In a generalised gradient approximation, the exchange energy density is $A_x n^{4/3}F(s)$, where $A_x<0$, $n$ is the electron density and $s\propto|\nabla n|/n^{4/3}$ is the reduced gradient. To see how the growth of $F$ affects the force between closed-shell molecules, we added two planar exponential density tails, A and B, and took $F=s^p$. The overlap changes $s$ first, then the local energy, then its integral.

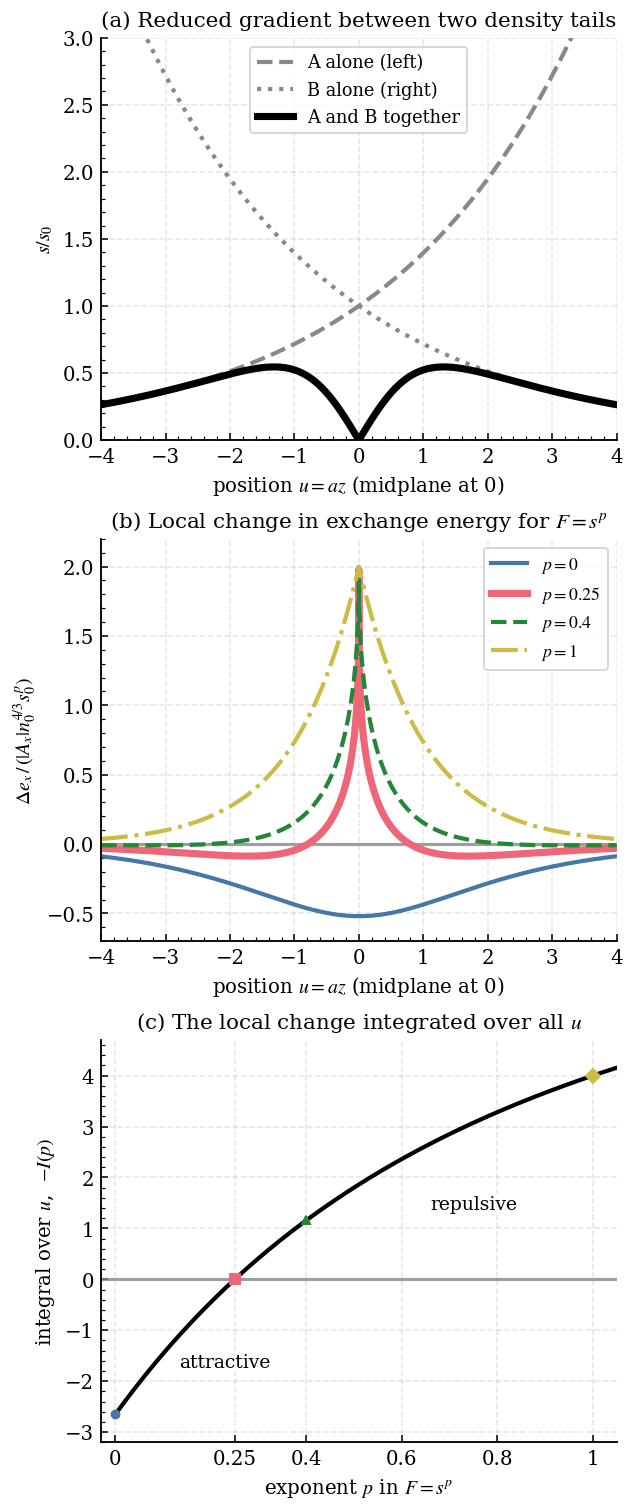

**Figure 1. Exchange between two overlapping density tails in a planar model.** (a) Reduced gradient of each tail alone and of their sum. (b) Exchange energy density of the pair minus that of the separate tails; positive values mean repulsion. (c) Integral of this change over all $u$, with markers coloured as in (b). Here $z$ is the distance from the midplane, $a$ the decay constant of the tails, and $n_0$ and $s_0$ the density and reduced gradient of one tail alone at the midplane.

Each grey curve in Fig. 1a climbs where its own tail becomes dilute. In the pair, the partner's density fills that region and the climb disappears. At the midplane the two slopes cancel, so the black curve drops to zero. This notch sets the centre of Fig. 1b. For any $p>0$ the pair has no exchange energy density at $u=0$, while the separate tails had one unit each; the salmon, green and yellow curves therefore share one peak height. For $p=0$ the gradient plays no role. Doubling the density then gives $2-2^{4/3}\approx-0.52$, the bottom of the blue trough.

With the height fixed, $p$ acts through the width of the peak and the depth of its wings. Where $s/s_0=0.1$, the factor $(s/s_0)^p$ is 0.1 for $p=1$ but already 0.56 for $p=0.25$, so a small exponent feels the notch only very close to the midplane. As $p\to0$ the spike keeps its height but loses its area, which is why the curve in Fig. 1c runs smoothly into the blue point.

At the other end, $p=1$ gives a local change of $2\cosh u-2|\sinh u|=2e^{-|u|}$, whose area is the height of the yellow diamond. Between these cases, the salmon curve has a tall spike and shallow wings that continue beyond the frame. Their areas cancel exactly, and its square marks the threshold between attraction and repulsion. The functionals PW86 and B86b, whose $F$ grows as $s^{2/5}$ at large $s$, tend towards the green case, on the repulsive side. This holds for planar tails in the dilute limit; for spherical tails at finite separation the threshold lies at a larger exponent.